Dear colleague,

A small, sudden change of the pairing strength at zero temperature makes the gap $\Delta$ of a collisionless BCS superconductor oscillate at the angular frequency $2\Delta/\hbar$, with an amplitude that falls as $t^{-1/2}$. I derive this Volkov–Kogan law for you below, with its amplitude and phase, show that the decay is dephasing, and evaluate it for a model film in a terahertz pump–probe measurement.

## Premises

**1. Hamiltonian.** The superconductor is homogeneous, has volume $V$, and is described by the reduced BCS Hamiltonian

$$H=\sum_{\mathbf k,s}\xi_{\mathbf k}\,c^\dagger_{\mathbf ks}c_{\mathbf ks}-\frac gV\sum_{\mathbf k,\mathbf k'}c^\dagger_{\mathbf k\uparrow}c^\dagger_{-\mathbf k\downarrow}c_{-\mathbf k'\downarrow}c_{\mathbf k'\uparrow}. \tag{1}$$

The energy $\xi_{\mathbf k}=\xi_{-\mathbf k}$ is measured from the Fermi level, and the attraction $g>0$ acts in the shell $|\xi|<W$. In this shell the levels form a continuum with a constant density of states $N_0$ per spin and volume. The dimensionless coupling is $\lambda=N_0g$.

**2. Collisionless dynamics.** The state evolves in the self-consistent mean field of (1), with no scattering terms and no bath.

**3. Quench.** For $t<0$ the system is in the ground state for the coupling $\lambda_i$, with gap $\Delta_i$. At $t=0$ the coupling jumps to $\lambda_f$. I write $\Delta_f$ for the ground-state gap that belongs to $\lambda_f$.

**4. Small change.** I work to first order, at fixed time, in

$$\varepsilon=\frac{\Delta_i-\Delta_f}{\Delta_f}.$$

**5. Weak coupling.** I let $W/\Delta_f\to\infty$ at fixed $\Delta_i$ and $\Delta_f$. This limit is taken in the Laplace transform of the response, at a fixed value of the transform variable.

## Equations of motion

The Hamiltonian (1) moves electrons in pairs $(\mathbf k\uparrow,-\mathbf k\downarrow)$. In the BCS ground state each pair level is a superposition of empty and doubly occupied, and (1) keeps it in this two-state space. On that space I introduce Pauli matrices, with $\sigma_z=+1$ for the occupied state and $\sigma_-=(\sigma_x-i\sigma_y)/2=c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}$. The kinetic energy of the level is then $\xi(\sigma_z+1)$.

The pseudospin of the level is the unit vector $\mathbf n=\langle\boldsymbol\sigma\rangle$, which depends on $\mathbf k$ through $\xi$. The order parameter is $(g/V)\sum_{\mathbf k}\langle\sigma_-\rangle=\Delta_x-i\Delta_y$. Replacing the sum by an integral gives

$$\Delta_{x,y}=\frac\lambda2\int_{-W}^{W}n_{x,y}\,d\xi. \tag{2}$$

Up to a constant, the mean-field Hamiltonian of one level is $\mathbf b\cdot\boldsymbol\sigma$, with $\mathbf b=(-\Delta_x,-\Delta_y,\xi)$. The Heisenberg equation and the commutators $[\sigma_j,\sigma_k]=2i\epsilon_{jkl}\sigma_l$ give $\hbar\dot{\mathbf n}=2\,\mathbf b\times\mathbf n$. Each pseudospin thus precesses about its own field and keeps its length. For a real order parameter, $\Delta_x=\Delta$ and $\Delta_y=0$, the components are

$$\hbar\dot n_x=-2\xi n_y,\qquad \hbar\dot n_y=2(\xi n_x+\Delta n_z),\qquad \hbar\dot n_z=-2\Delta n_y. \tag{3}$$

In the ground state each pseudospin is antiparallel to its field. I choose the phase so that the gap is real and positive, and obtain

$$\mathbf n=\frac{(\Delta,\,0,\,-\xi)}{\sqrt{\xi^2+\Delta^2}}. \tag{4}$$

Inserting (4) in (2) gives the gap equation

$$\frac1\lambda=\int_{-W}^{W}\frac{d\xi}{2\sqrt{\xi^2+\Delta^2}}=\operatorname{arsinh}\frac W\Delta. \tag{5}$$

At weak coupling the right side approaches $\ln(2W/\Delta)$, so the two equilibrium gaps are related by $\ln(\Delta_i/\Delta_f)=1/\lambda_f-1/\lambda_i$.

The gap stays real after the quench. In the initial state $n_x$ is even in $\xi$, while $n_y$ and $n_z$ are odd. Equations (3) preserve these parities for any real $\Delta(t)$, and an odd $n_y$ gives $\Delta_y=0$ in (2). The solution of (3), with $\Delta(t)$ taken from (2), therefore solves the full problem. The odd parity of $n_z$ also keeps the particle number constant.

## Linearisation about the final ground state

Let $E=\sqrt{\xi^2+\Delta_f^2}$, and let $\mathbf n_f$ be the vector (4) with $\Delta=\Delta_f$. Since $\mathbf n$ has unit length, its first-order deviation from $\mathbf n_f$ is perpendicular to $\mathbf n_f$. I write

$$\mathbf n=\mathbf n_f+u\,\mathbf e+v\,\hat{\mathbf y},\qquad \mathbf e=\frac{(\xi,\,0,\,\Delta_f)}{E},$$

where $u$, $v$ and $\Delta(t)-\Delta_f$ are of order $\varepsilon$. Projecting (3) on $\mathbf e$ and dropping products of small quantities gives $\hbar\dot u=-2Ev$. In the equation for $n_y$ the zeroth-order terms cancel, and what remains is

$$\hbar\dot v=2Eu-\frac{2\xi}{E}\,[\Delta(t)-\Delta_f].$$

Now I introduce a dimensionless time $\tau$, a level parameter $\theta$ and a response function $f$ by

$$\tau=\frac{2\Delta_ft}{\hbar},\qquad \xi=\Delta_f\sinh\theta,\qquad \Delta(t)=\Delta_f+(\Delta_i-\Delta_f)f(\tau).$$

Then $E=\Delta_f\cosh\theta$ and $d\xi=E\,d\theta$. By (5), the edge of the shell lies at $\theta_W=1/\lambda_f$. With a prime for $d/d\tau$, the two equations become

$$u'=-v\cosh\theta,\qquad v'=u\cosh\theta-\varepsilon f\tanh\theta. \tag{6}$$

The deviation of $n_x$ is $u\,\xi/E$, which is even in $\xi$. Subtracting the equilibrium part from (2) and folding the integral onto positive $\theta$ gives the self-consistency condition

$$\varepsilon\,\theta_W f(\tau)=\int_0^{\theta_W}u\,\sinh\theta\,d\theta. \tag{7}$$

The fields in (3) remain finite at the quench, so the pseudospins are continuous there and start from (4) with $\Delta=\Delta_i$. The derivative of (4) with respect to $\Delta$, taken at $\Delta_f$, is $(\xi/E^2)\,\mathbf e$. Multiplying it by $\Delta_i-\Delta_f$ gives the initial values

$$u(0)=\varepsilon\,\frac{\sinh\theta}{\cosh^2\theta},\qquad v(0)=0. \tag{8}$$

Eliminating $v$ from (6) yields $u''+u\cosh^2\theta=\varepsilon f\sinh\theta$. You can read this as a continuum of oscillators with angular frequencies $2E/\hbar$, which start at $2\Delta_f/\hbar$. All of them are driven by the deviation of the gap, and by (7) that deviation is their own weighted sum.

## Solution by Laplace transformation

Define $\tilde f(p)=\int_0^\infty e^{-p\tau}f(\tau)\,d\tau$ for $\operatorname{Re}p>0$, and $\tilde u$ likewise. By (6) and (8), $u'(0)=0$, so the transform of $u''$ is $p^2\tilde u-p\,u(0)$. The oscillator equation gives

$$\tilde u=\frac{\varepsilon\sinh\theta}{p^2+\cosh^2\theta}\left(\tilde f+\frac{p}{\cosh^2\theta}\right).$$

I insert this in (7), write $\theta_W$ as $\int_0^{\theta_W}d\theta$, and collect the terms in $\tilde f$:

$$\tilde f\int_0^{\theta_W}\left(1-\frac{\sinh^2\theta}{p^2+\cosh^2\theta}\right)d\theta=p\int_0^{\theta_W}\frac{\tanh^2\theta}{p^2+\cosh^2\theta}\,d\theta. \tag{9}$$

Because $\cosh^2\theta-\sinh^2\theta=1$, the integral on the left is

$$K(p)=(1+p^2)\int_0^{\theta_W}\frac{d\theta}{p^2+\cosh^2\theta}.$$

The same function appears on the right, through the identity

$$\frac{p^2\tanh^2\theta}{p^2+\cosh^2\theta}=\frac{1+p^2}{p^2+\cosh^2\theta}-\frac1{\cosh^2\theta}.$$

The right side of (9) is therefore $[K(p)-K(0)]/p$, and

$$\tilde f(p)=\frac1p\left[1-\frac{K(0)}{K(p)}\right]. \tag{10}$$

The coupling now enters through the upper limit of a convergent integral, so I can apply premise 5 and let $\theta_W\to\infty$. The substitution $y=\tanh\theta$ gives

$$K(p)=(1+p^2)\int_0^1\frac{dy}{1+p^2-p^2y^2}=\frac{\sqrt{1+p^2}}{p}\operatorname{arsinh}p,$$

where I used $\operatorname{artanh}(p/\sqrt{1+p^2})=\operatorname{arsinh}p$. In particular $K(0)=1$, and (10) becomes

$$\tilde f(p)=\frac1p-\frac1{\sqrt{1+p^2}\,\operatorname{arsinh}p}. \tag{11}$$

This expression contains no parameter. Within the premises, the gap $\Delta_f$ sets the time scale and the difference $\Delta_i-\Delta_f$ sets the amplitude.

## Return to the time domain

To locate the singularities of (11), put $p=\sinh w$. This maps the strip $|\operatorname{Im}w|<\pi/2$ one to one onto the $p$ plane, cut along the imaginary axis from $i$ to $i\infty$ and from $-i$ to $-i\infty$. In this variable

$$\tilde f=\frac1{\sinh w}-\frac1{w\cosh w}.$$

Inside the strip $\cosh w$ has no zero, and $w$ and $\sinh w$ each have a single zero, at $w=0$. There the two poles cancel and leave $\tilde f=p/3+O(p^3)$. The transform thus has no pole in the cut plane. Its singularities are the two cuts, which begin at the branch points $p=\pm i$. In physical units these points are the frequencies $\pm2\Delta_f/\hbar$, the threshold for breaking a pair.

On the right bank of the upper cut, $w=\theta+i\pi/2$ with $\theta>0$. There $p=i\omega$ with $\omega=\cosh\theta$, and $\cosh w=i\sinh\theta$, so that

$$\tilde f(i\omega+0)=-\frac{i}{\cosh\theta}+\frac{i}{(\theta+i\pi/2)\sinh\theta}. \tag{12}$$

The real part of this value is

$$\operatorname{Re}\tilde f(i\omega+0)=\frac{\pi/2}{(\theta^2+\pi^2/4)\sinh\theta}.$$

The function $\tilde f$ is odd in $p$ and real on the real axis. Its value on the left bank is therefore minus the complex conjugate of (12), and the jump across the cut is twice the real part.

For $\tau>0$ I close the inversion contour of $f=(2\pi i)^{-1}\int e^{p\tau}\tilde f\,dp$ to the left, wrapping it around both cuts. The large arcs contribute nothing, by Jordan's lemma, because $\tilde f\to0$ as $|p|\to\infty$. The small circles around $\pm i$ contribute nothing as they shrink, because $\tilde f$ diverges there as an inverse square root. The two cuts give complex conjugate terms, whose sum is

$$f(\tau)=\frac2\pi\int_1^\infty\operatorname{Re}\tilde f(i\omega+0)\,\cos\omega\tau\,d\omega.$$

With $d\omega=\sinh\theta\,d\theta$ this becomes

$$f(\tau)=\int_0^\infty\frac{\cos(\tau\cosh\theta)}{\theta^2+\pi^2/4}\,d\theta. \tag{13}$$

Equation (13) is the first-order response at all times after the quench. At $\tau=0$ the integral equals 1, so the gap starts from $\Delta_i$. The spectral weight is integrable in $\omega$, so $f\to0$ as $\tau\to\infty$ by the Riemann–Lebesgue lemma. To this order the gap therefore settles at the equilibrium value $\Delta_f$.

## The long-time law

In terms of $\omega$, equation (13) reads

$$f(\tau)=\operatorname{Re}\int_1^\infty\frac{e^{i\omega\tau}\,d\omega}{\sqrt{\omega^2-1}\,\left(\operatorname{arcosh}^2\omega+\pi^2/4\right)}.$$

The bracket in the denominator vanishes where $\operatorname{arcosh}\omega=\pm i\pi/2$, which requires $\omega=0$. The integrand is thus analytic in the quadrant $\operatorname{Re}\omega>1$, $\operatorname{Im}\omega>0$, and the factor multiplying the exponential vanishes at infinity. By Cauchy's theorem and Jordan's lemma I may turn the path onto the vertical line $\omega=1+ix$. On this line $d\omega=i\,dx$ and $\sqrt{\omega^2-1}=e^{i\pi/4}\sqrt x\,\sqrt{2+ix}$, which gives

$$f(\tau)=\operatorname{Re}\left[e^{i(\tau+\pi/4)}\int_0^\infty\frac{e^{-\tau x}}{\sqrt x}\,G(x)\,dx\right], \tag{14}$$

$$G(x)=\frac{1}{\sqrt{2+ix}\,\left[\operatorname{arcosh}^2(1+ix)+\pi^2/4\right]}.$$

The function $G$ is bounded on the positive axis and analytic near $x=0$. Watson's lemma then applies: the expansion of the integral for large $\tau$ follows from the Taylor series of $G$, integrated term by term. From $\cosh\theta=1+\theta^2/2+\dots$ we have $\operatorname{arcosh}^2(1+ix)=2ix+O(x^2)$. Together with the expansion of the square root this gives

$$G(x)=\frac{2\sqrt2}{\pi^2}\left[1-2i\kappa x+O(x^2)\right],\qquad \kappa=\frac18+\frac4{\pi^2}.$$

The two integrals needed are

$$\int_0^\infty x^{-1/2}e^{-\tau x}dx=\sqrt{\frac\pi\tau},\qquad \int_0^\infty x^{1/2}e^{-\tau x}dx=\frac1{2\tau}\sqrt{\frac\pi\tau}.$$

Taking the real part in (14), I find

$$f(\tau)=\frac{2\sqrt2}{\pi^{3/2}\sqrt\tau}\left[\cos\left(\tau+\frac\pi4\right)+\frac\kappa\tau\sin\left(\tau+\frac\pi4\right)+O(\tau^{-2})\right]. \tag{15}$$

Keeping the leading term and restoring $\tau=2\Delta_ft/\hbar$ gives the Volkov–Kogan law:

$$\boxed{\;\Delta(t)\simeq\Delta_f-\frac{2(\Delta_f-\Delta_i)}{\pi^{3/2}}\;\frac{\cos\left(2\Delta_ft/\hbar+\pi/4\right)}{\sqrt{\Delta_ft/\hbar}}\;} \tag{16}$$

It holds under premises 1 to 5 for $2\Delta_ft/\hbar\gg1$, with the expansion in $\varepsilon$ made before the expansion for long times. By (15), the first omitted term has the size $\kappa/\tau$ relative to the envelope, with $\kappa$ = 0.530.

You can trace each feature of (16) to the branch point. Its position fixes the frequency $2\Delta_f/\hbar$. The inverse square root with which the spectral weight diverges there fixes both the power $t^{-1/2}$ and the phase $\pi/4$.

## Why the decay is dephasing

The individual pseudospins keep precessing while the gap comes to rest. To see this, combine (6) into one equation for $z=u+iv$, namely $z'=iz\cosh\theta-i\varepsilon f\tanh\theta$. Its solution is

$$z(\tau)=e^{i\tau\cosh\theta}\left[u(0)-i\varepsilon\tanh\theta\int_0^\tau f(\tau_1)\,e^{-i\tau_1\cosh\theta}\,d\tau_1\right].$$

For $\theta>0$ the frequency $\cosh\theta$ differs from 1, so by (15) the integral converges as $\tau\to\infty$. By Abel's theorem its limit is the boundary value (12) of the Laplace transform. The first term of (12) cancels $u(0)$, and the second leaves

$$z(\tau)\simeq\frac{\varepsilon\,e^{i\tau\cosh\theta}}{(\theta+i\pi/2)\cosh\theta}. \tag{17}$$

Each pseudospin ends up precessing with a constant amplitude at its own angular frequency $2E/\hbar$. Their sum, the deviation of the gap, decays because these frequencies differ.

The energy balance confirms this. Up to a constant, the mean-field energy per volume is $N_0\left[\int\xi n_z\,d\xi-\Delta^2/\lambda_f\right]$. Write $\xi n_z=-E\,\mathbf n_f\cdot\mathbf n+\Delta_fn_x$, use (2) for the integral of $n_x$, and expand $\mathbf n_f\cdot\mathbf n\simeq1-|z|^2/2$. The excess over the final ground state is then $N_0\Delta_f^2Q$, with

$$Q=\int_0^{\theta_W}|z|^2\cosh^2\theta\,d\theta-\theta_W\varepsilon^2f^2.$$

Equations (6) and (7) give $Q'=0$. Just after the quench, (7) and (8) give $f=1-\lambda_f\tanh\theta_W$, and hence

$$Q=\varepsilon^2\tanh\theta_W\,(1-\lambda_f\tanh\theta_W).$$

This tends to $\varepsilon^2$ at weak coupling. The late-time amplitudes (17) give the same value:

$$\int_0^\infty|z|^2\cosh^2\theta\,d\theta=\varepsilon^2\int_0^\infty\frac{d\theta}{\theta^2+\pi^2/4}=\varepsilon^2.$$

The whole excess energy, $N_0(\Delta_i-\Delta_f)^2$ per volume, is thus found in the undamped precession of the pseudospins.

## How sudden the change has to be

Suppose that, in place of the jump in premise 3, your pump changes $1/\lambda$ at a constant rate during a time $t_s$ centred on $t=0$. The first-order response is linear and invariant under shifts of time, so the ramp acts as a sum of small steps. After the ramp, $f$ is replaced by its average over the interval from $\tau-a$ to $\tau+a$, where $a=\Delta_ft_s/\hbar$.

For $\tau\gg1$ and $\tau\gg a$, the factor $\tau^{-1/2}$ in (15) is constant over this interval to leading order. The average of the cosine is

$$\frac1{2a}\int_{-a}^{a}\cos\left(\tau-\tau_1+\frac\pi4\right)d\tau_1=\frac{\sin a}{a}\,\cos\left(\tau+\frac\pi4\right). \tag{18}$$

The oscillating term of (16) is therefore multiplied by $\sin a/a$, and "sudden" means $t_s\ll\hbar/\Delta_f$. A ramp that lasts one full period, $t_s=\pi\hbar/\Delta_f$, removes the $t^{-1/2}$ term.

## A model film under a terahertz pump

In place of your Nb₃Sn film I take a model film that obeys the premises, and I represent the pump by a step in the coupling. Its parameters are assumed, so the results are the model's and not those of Nb₃Sn. I assume an initial gap $\Delta_i$ = 2.5 meV and a pump that raises $1/\lambda$ by an assumed 0.02, which weakens the pairing.

The weak-coupling form of (5) gives $\Delta_f$ = 2.450 meV. The gap thus drops by $\Delta_i-\Delta_f$ = 0.0495 meV, and $\varepsilon$ = 0.0202. The oscillation has the frequency $\Delta_f/(\pi\hbar)$ = 1.19 THz and the period 0.844 ps.

The cosine in (16) equals $(-1)^m$ at the pump–probe delays $t_m=(m-\tfrac14)\pi\hbar/(2\Delta_f)$, with $m=1,2,\dots$ The table gives $\Delta-\Delta_f$ at these delays, from the long-time law (16) and from numerical integration of the full first-order response (14).

| $m$ | Delay (ps) | From (16) (meV) | From (14) (meV) |
|---|---|---|---|
| 1 | 0.316 | −0.0164 | −0.0151 |
| 2 | 0.738 | 0.0107 | 0.0105 |
| 3 | 1.16 | −0.00855 | −0.00847 |
| 4 | 1.58 | 0.00733 | 0.00729 |
| 10 | 4.11 | 0.00454 | 0.00454 |

At the first of these delays the gap has fallen below its final value. There the long-time law differs from the full response by 8.6 percent, and at the other listed delays by less than 3 percent.

The deviation $\Delta-\Delta_f$ of the gap is plotted against the delay for the model film, with $\Delta_i$ = 2.5 meV and $\Delta_f$ = 2.450 meV, from both the full first-order response (14) and the long-time law (16). You can see that the law fails at the shortest delays, where it diverges, but follows the full response closely from the first minimum onward. The gap then oscillates about $\Delta_f$ with the period 0.844 ps, under an envelope that falls as $t^{-1/2}$.

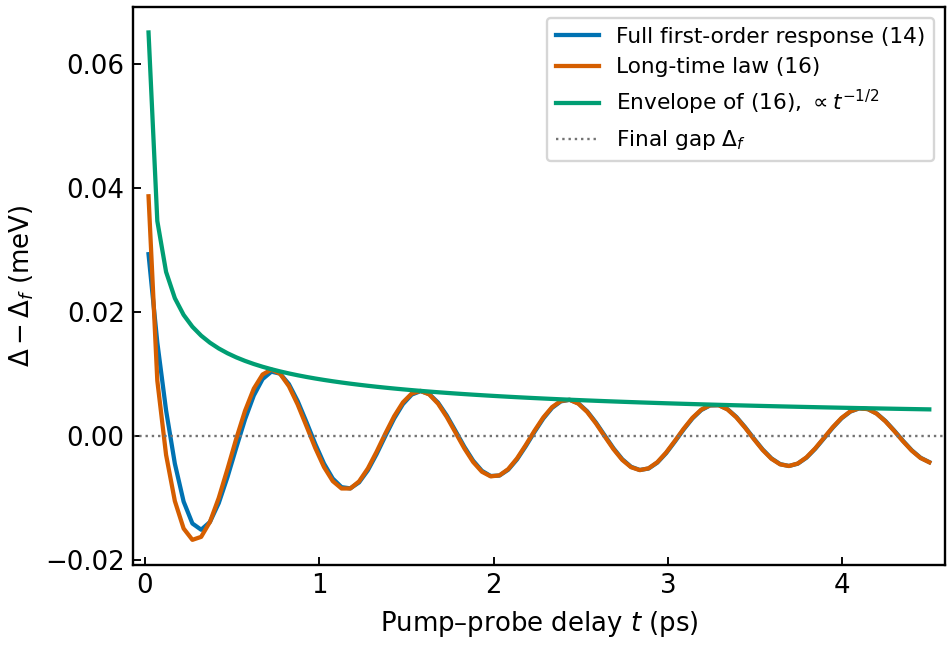

The envelope in (16) equals a fraction $r$ of the drop at $t=4\hbar/(\pi^3r^2\Delta_f)$. It reaches one tenth of the drop at a delay of 3.47 ps, which is 4.1 periods, and one twentieth at 13.9 ps. If the pump takes an assumed $t_s$ = 0.2 ps to change the coupling, then by (18) you should multiply the long-time amplitudes of the model film by 0.91, with the frequency and the phase unchanged when the delay is counted from the middle of the ramp.